# Quadratic Stark shift of the ground subband in a biased thin film

## 1. Premises and conventions

- Film normal: $z$. Hard walls at $z=\pm t/2$, so the envelope function vanishes there.
- One parabolic band with constant mass $m_z$ along $z$. The $z$ axis is a principal axis of the mass tensor.
- Electron charge $-q$, with $q>0$. Uniform field $F$ along $+z$.
- Electrostatic potential $-Fz$, zero at mid-film. The electron's potential energy is therefore $+qFz$.
- All energies are measured from the band edge at mid-film.

The in-plane kinetic energy commutes with the $z$ part and adds a constant for each in-plane wavevector. It cancels in the shift. What remains is

$$-\frac{\hbar^2}{2m_z}\frac{d^2\psi}{dz^2}+qFz\,\psi=E\,\psi,\qquad \psi(\pm t/2)=0 .$$

**Claim.** To second order in $F$ the ground level moves by

$$\Delta E=-\frac{15-\pi^2}{24\pi^4}\,\frac{m_z q^2F^2t^4}{\hbar^2}.$$

## 2. Scaled problem

Let $x=\pi z/t$, so $-\pi/2\le x\le\pi/2$. Define

$$E_1=\frac{\hbar^2\pi^2}{2m_zt^2},\qquad \lambda=\frac{qFt}{\pi E_1},\qquad \varepsilon=\frac{E}{E_1}.$$

Since $d^2/dz^2=(\pi/t)^2\,d^2/dx^2$ and $qFz=qFt\,x/\pi=\lambda E_1x$, division by $E_1$ gives

$$h\psi=\varepsilon\psi,\qquad h=h_0+\lambda x,\qquad h_0=-\frac{d^2}{dx^2},\qquad \psi(\pm\pi/2)=0 .$$

At $\lambda=0$ the levels are $n^2$ with $n=1,2,3,\dots$ The ground state is

$$\psi_0=\sqrt{\tfrac{2}{\pi}}\,\cos x,\qquad \varepsilon_0=1,$$

normalised because $\int_{-\pi/2}^{\pi/2}\cos^2x\,dx=\pi/2$.

## 3. Why a power series exists

Take the circle $|\zeta-1|=3/2$ in the complex energy plane. The nearest unperturbed levels are 1 and 4, both at distance at least $3/2$ from every point of the circle. As $h_0$ is self-adjoint,

$$\|(h_0-\zeta)^{-1}\|\le \tfrac23 .$$

On the interval $|x|\le\pi/2$. Factorise

$$h-\zeta=\left[1+\lambda x(h_0-\zeta)^{-1}\right](h_0-\zeta).$$

The second term in the bracket has norm at most $|\lambda|\pi/3$. For $|\lambda|<3/\pi$ the bracket is inverted by a geometric series, so $(h-\zeta)^{-1}$ is analytic in $\lambda$ on the whole circle. Consequences:

- The spectral projection $P(\lambda)=-\frac{1}{2\pi i}\oint(h-\zeta)^{-1}d\zeta$ is analytic. Its rank stays at its initial value, 1.
- The one eigenvalue inside the circle is $\varepsilon(\lambda)=\mathrm{tr}\,(hP)$, also analytic.
- For real $\lambda$ it is the ground level. By the min-max principle each level moves by at most $|\lambda|\pi/2<3/2$, so the first stays below $5/2$ and the second above it.
- Near $\lambda=0$ the vector $P\psi_0/\langle\psi_0|P\psi_0\rangle$ is an analytic eigenfunction whose overlap with $\psi_0$ is 1.

In physical units, $|\lambda|<3/\pi$ reads

$$q|F|t<3E_1 ,$$

that is, the potential-energy drop across the film is less than the gap between the first two unperturbed levels.

**Parity.** The reflection $x\to-x$ turns $h(\lambda)$ into $h(-\lambda)$ and keeps the walls. The spectra agree, so $\varepsilon(\lambda)=\varepsilon(-\lambda)$ and odd powers vanish:

$$\varepsilon=1+\varepsilon_2\lambda^2+\varepsilon_4\lambda^4+\dots$$

**Remainder.** Inside the disc $|\varepsilon-1|<3/2$. Cauchy's estimate gives $|\varepsilon_{2j}|\le\frac32(\pi/3)^{2j}$. With $r=|\lambda|\pi/3=q|F|t/(3E_1)<1$, summing from $j=2$ yields

$$\left|\varepsilon-1-\varepsilon_2\lambda^2\right|\le\frac32\,\frac{r^4}{1-r^2}.$$

This defines "weak field" here: $r\to0$, with an error of order $F^4$.

## 4. Equations order by order

Write $\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$ Each term vanishes at the walls. The overlap condition gives $\langle\psi_0|\psi_1\rangle=0$. Collect powers of $\lambda$ in $h\psi=\varepsilon\psi$:

$$\lambda^1:\quad (h_0-1)\psi_1=-x\psi_0,$$

$$\lambda^2:\quad (h_0-1)\psi_2+x\psi_1=\varepsilon_2\psi_0 .$$

Take the inner product of the second line with $\psi_0$. Since $h_0$ is self-adjoint with these walls, $\langle\psi_0|(h_0-1)\psi_2\rangle=\langle(h_0-1)\psi_0|\psi_2\rangle=0$. Hence

$$\varepsilon_2=\langle\psi_0|x|\psi_1\rangle .$$

The first-order function suffices for the second-order energy.

## 5. First-order function in closed form

Put $\psi_1=\sqrt{2/\pi}\,u(x)$. Then

$$u''+u=x\cos x,\qquad u(\pm\pi/2)=0 .$$

Two trial functions:

$$\left(\frac{d^2}{dx^2}+1\right)x^2\sin x=2\sin x+4x\cos x,$$

$$\left(\frac{d^2}{dx^2}+1\right)x\cos x=-2\sin x .$$

For $a\,x^2\sin x+b\,x\cos x$ the source requires $4a=1$ and $2a-2b=0$. So $a=b=1/4$. General solution:

$$u=\tfrac14x^2\sin x+\tfrac14x\cos x+C\sin x+D\cos x .$$

- Wall at $x=\pi/2$: $\pi^2/16+C=0$, so $C=-\pi^2/16$. The other wall gives the same condition.
- Orthogonality to $\cos x$: the first three terms are odd, so $D=0$.

$$u=\frac14\left[x\cos x+\left(x^2-\frac{\pi^2}{4}\right)\sin x\right].$$

## 6. Second-order coefficient

Insert $u$ and use $\sin x\cos x=\frac12\sin2x$:

$$\varepsilon_2=\frac2\pi\int_{-\pi/2}^{\pi/2}x\cos x\,u\,dx=\frac{1}{2\pi}\,(A+B),$$

$$A=\int_{-\pi/2}^{\pi/2}x^2\cos^2x\,dx,\qquad B=\frac12\int_{-\pi/2}^{\pi/2}\left(x^3-\frac{\pi^2}{4}x\right)\sin2x\,dx .$$

Three integrals by parts, all over the same interval:

$$S_1=\int x\sin2x\,dx=\left[-\frac{x\cos2x}{2}\right]+\frac12\int\cos2x\,dx=\frac\pi2+0,$$

$$J_2=\int x^2\cos2x\,dx=\left[\frac{x^2\sin2x}{2}\right]-S_1=-\frac\pi2,$$

$$S_3=\int x^3\sin2x\,dx=\left[-\frac{x^3\cos2x}{2}\right]+\frac32J_2=\frac{\pi^3}{8}-\frac{3\pi}{4}.$$

With $\cos^2x=\frac12(1+\cos2x)$ and $\int x^2dx=\pi^3/12$,

$$A=\frac{\pi^3}{24}+\frac12J_2=\frac{\pi^3}{24}-\frac\pi4 .$$

The cubic terms cancel in $B$:

$$B=\frac12\left(S_3-\frac{\pi^2}{4}S_1\right)=\frac12\left(\frac{\pi^3}{8}-\frac{3\pi}{4}-\frac{\pi^3}{8}\right)=-\frac{3\pi}{8}.$$

Therefore

$$\varepsilon_2=\frac1{2\pi}\left(\frac{\pi^3}{24}-\frac{5\pi}{8}\right)=\frac{\pi^2}{48}-\frac5{16}=-\frac{15-\pi^2}{48}.$$

## 7. Back to physical units

$$\Delta E=E_1\lambda^2\varepsilon_2=\frac{q^2F^2t^2}{\pi^2E_1}\,\varepsilon_2 .$$

Insert $1/E_1=2m_zt^2/(\hbar^2\pi^2)$:

$$\Delta E=-\frac{2m_zq^2F^2t^4}{\pi^4\hbar^2}\cdot\frac{15-\pi^2}{48}$$

$$\boxed{\Delta E=-\frac{15-\pi^2}{24\pi^4}\,\frac{m_zq^2F^2t^4}{\hbar^2}}$$

The numerical prefactor is 0.002195.

## 8. Independent check: sum over states

Let $y=x+\pi/2$, so $0\le y\le\pi$. The unperturbed states are $\sqrt{2/\pi}\,\sin ny$. For $m\ne n$ the constant $\pi/2$ drops out by orthogonality, and

$$x_{mn}=\frac1\pi\int_0^\pi y\left[\cos(m-n)y-\cos(m+n)y\right]dy .$$

For a non-zero integer $p$, integration by parts gives $\int_0^\pi y\cos py\,dy=[(-1)^p-1]/p^2$. This is $-2/p^2$ for odd $p$ and zero for even $p$. Hence

$$x_{mn}=-\frac{8mn}{\pi(m^2-n^2)^2}\quad(m+n\text{ odd}),\qquad x_{mn}=0\quad(m+n\text{ even}).$$

The diagonal elements vanish by reflection. Expanding $\psi_1$ in these states gives the standard second-order sum. With $n=2k$,

$$\varepsilon_2=-\sum_{n\ge2}\frac{|x_{1n}|^2}{n^2-1}=-\frac{256}{\pi^2}\sum_{k=1}^\infty\frac{k^2}{(4k^2-1)^5}.$$

Summed numerically, this agrees with $-(15-\pi^2)/48=$ −0.10688. The $k=1$ term, mixing with the second subband, supplies a fraction 0.9987 of the sum.

## 9. Consequences

**Sign at any field.** The mean of $h$ in $\psi_0$ is 1 for every $\lambda$, since $\langle\psi_0|x|\psi_0\rangle=0$. By the variational principle $\varepsilon(\lambda)\le1$. For $\lambda\ne0$ the function $\psi_0$ is no eigenfunction of $h$, so the inequality is strict: the field lowers the level measured from mid-film.

**Scaling.** At fixed $F$ the quadratic shift grows as $t^4$. At fixed drop $U=qFt$ it is proportional to $m_zU^2t^2/\hbar^2$ and grows as $t^2$.

**Charge displacement.** The Hellmann–Feynman theorem gives $dE/dF=q\langle z\rangle$. To first order in $F$,

$$\langle z\rangle=\frac{2\Delta E}{qF}=-\frac{15-\pi^2}{12\pi^4}\,\frac{m_zqFt^4}{\hbar^2}.$$

For $F>0$ the electron moves towards $-z$, along the force $-qF$.

**Reference point.** For $F>0$ the lowest potential energy in the film is $-qFt/2$, at the face $z=-t/2$. Measured from there, the level is

$$E+\frac{qFt}{2},\qquad \frac{d}{dF}\left(E+\frac{qFt}{2}\right)=q\left(\langle z\rangle+\frac t2\right)>0,$$

because the electron lies inside the film. The same level thus falls relative to mid-film and rises relative to the low-energy face.

## 10. Numerical illustration

Model film representing an indium gallium arsenide body with indium fraction 0.53 on the group-III sites. Thickness 10 nm, field 50000 V/cm. The mass is an assumed parameter, $m_z=$ 0.043 $m_e$, with $m_e$ the free-electron mass. The results below belong to this model.

| Quantity | Value |
|---|---|
| Confinement energy $E_1$ | 87.4 meV |
| Potential-energy drop $qFt$ | 50 meV |
| Convergence bound $3E_1$ | 262 meV |
| Scaled field $\lambda$ | 0.182 |
| Quadratic shift $\Delta E$ | −0.3096 meV |
| Mean displacement $\langle z\rangle$ | −0.124 nm |

The drop lies below $3E_1$, so the series converges.

To test the truncation at second order, diagonalise $n^2\delta_{mn}+\lambda x_{mn}$ at the same $\lambda$. With 20 basis states the ground level shifts by −0.3094 meV. The quadratic formula agrees with this to better than one percent. In this model the field lowers the ground subband by 0.310 meV relative to the mid-film potential.

The quadratic formula stays close to the diagonalised level up to the convergence bound $qFt=3E_1$, marked by the vertical line, and well beyond it overestimates the lowering. Both curves show the shift of the ground level from its zero-field value against the field, with the thickness held at 10 nm and the mass at 0.043 $m_e$.

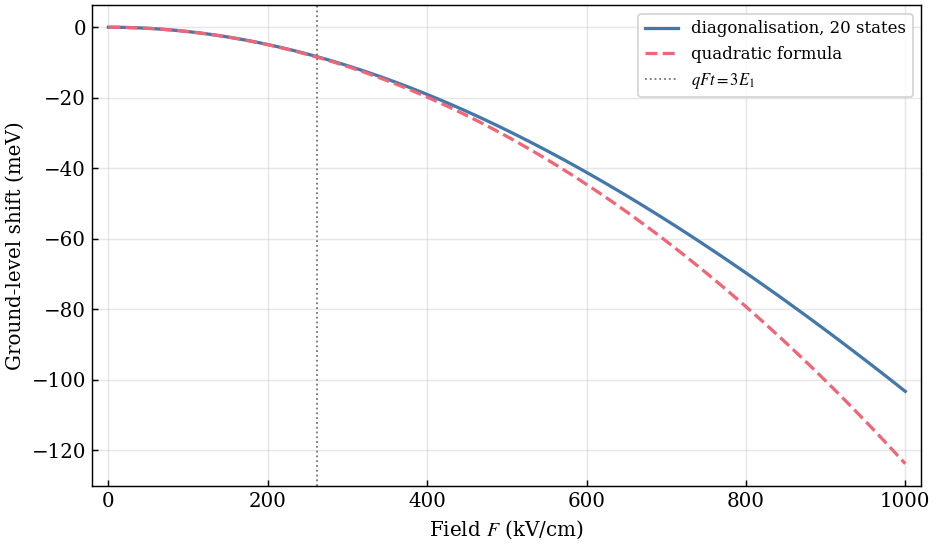

